One tunnelling mode and the temperature factor of contact resistivity

Consider a metal contact to a p-type semiconductor. Energies E are hole energies, increasing into the valence band, and E_F is the equilibrium Fermi level on this scale. The smallest model is one spin-degenerate transverse mode with elastic transmission

P(E) = exp[−b + c(E − E_F)], c > 0,

taken for all E, with b and c independent of temperature T. Write s = c k_B T and require 0 < s < 1.

Solution for one mode

Let a bias V raise the hole chemical potential of the semiconductor by qV, where q is the elementary charge. With the Fermi function f(x) = 1/[1 + exp(x/k_B T)], the Landauer current into the metal is

I = (2q/h) ∫ P(E) [f(E − E_F − qV) − f(E − E_F)] dE.

The bracket vanishes at V = 0, so a bias dependence of P does not enter the zero-bias conductance. With u = (E − E_F)/k_B T,

G = dI/dV = (2q²/h) e^(−b) ∫ e^(su) e^u/(1 + e^u)² du,

where u runs from −∞ to ∞. Substitute y = 1/(1 + e^u), so that e^u = (1 − y)/y and −dy = e^u du/(1 + e^u)². The integral becomes

∫₀¹ (1 − y)^s y^(−s) dy = Γ(1 + s) Γ(1 − s) = πs/sin(πs).

It converges at y = 0 because s < 1. The resistance R = 1/G is therefore

R(T) = (h/2q²) e^b sin(πs)/(πs), R(T)/R(0) = sin(πs)/(πs).

From one mode to a planar contact

Let the hole band be parabolic and isotropic with mass m, and let tunnelling conserve the transverse wave vector k⊥. Assume further that the transmission depends only on the normal energy W = E − E⊥, with E⊥ = ħ²k⊥²/2m, and equals P(W). Each mode is a copy of the first with conductance G exp(−cE⊥). If the Fermi level lies a depth D inside the band, the deep-sea limit cD → ∞ removes the lower cutoff on W. Summing the modes per unit area gives

1/ρ_c = G ∫ d²k⊥/(2π)² exp(−cE⊥) = G m/(2πħ²c).

With A* = 4πqm k_B²/h³, this model gives, in the deep-sea limit:

ρ_c = k_B sin(πc k_B T) e^b/(πqA*T), ρ_c(0) = c k_B² e^b/(qA*).

The mode sum contains no temperature, so ρ_c(T)/ρ_c(0) equals the one-mode ratio.

How much does warming lower the resistance, and how does the drop depend on c? The figure shows the common ratio sin(πs)/(πs) against temperature for three assumed values, c = 5, 10 and 15 eV⁻¹, each held fixed along its curve. The ratio falls slowly at first and then more steeply, and at a given temperature the drop is larger for larger c.

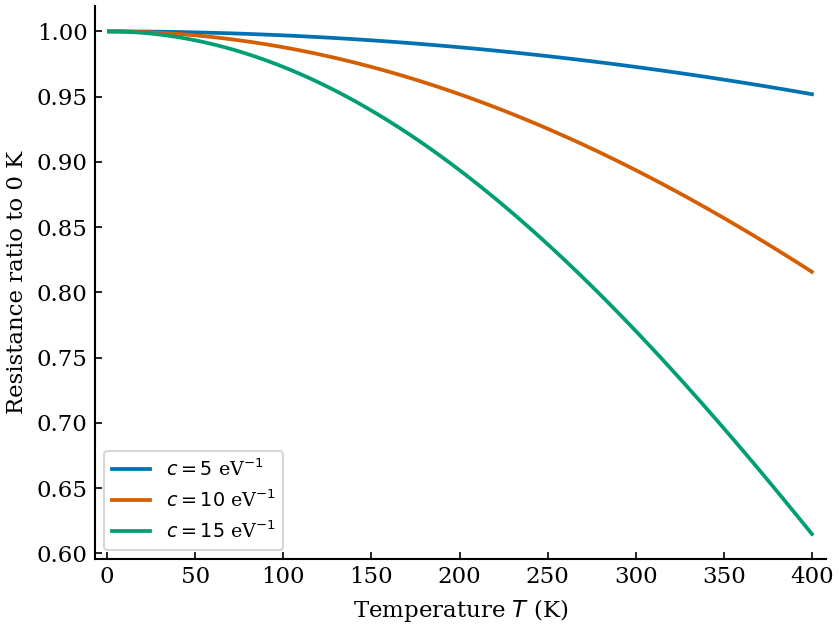

Numbers

Take T = 300 K and a hole density p = 5 × 10²⁰ cm⁻³, with assumed model parameters b = 3, c = 10 eV⁻¹ and m = 0.3 electron masses. Then s = 0.259.

Quantity | 0 K | 300 K
One mode, R (Ω) | 2.59 × 10⁵ | 2.32 × 10⁵
Planar contact, ρ_c (Ω cm²) | 4.14 × 10⁻⁸ | 3.70 × 10⁻⁸
Ratio to 0 K, both cases | 1 | 0.894

The depth follows from the zero-temperature filling of the band, D = ħ²(3π²p)^(2/3)/2m = 0.766 eV. Written over normal energy, the planar conductance is

1/ρ_c = (qA*/k_B²) ∫ P(W) f(W − E_F) dW.

Two parts of this integral lie outside a physical band and barrier: W < E_F − D, below the band edge, and W > E_F + b/c, where the exponential exceeds 1. At 300 K they supply together a fraction 4.8 × 10⁻⁴ of the integral.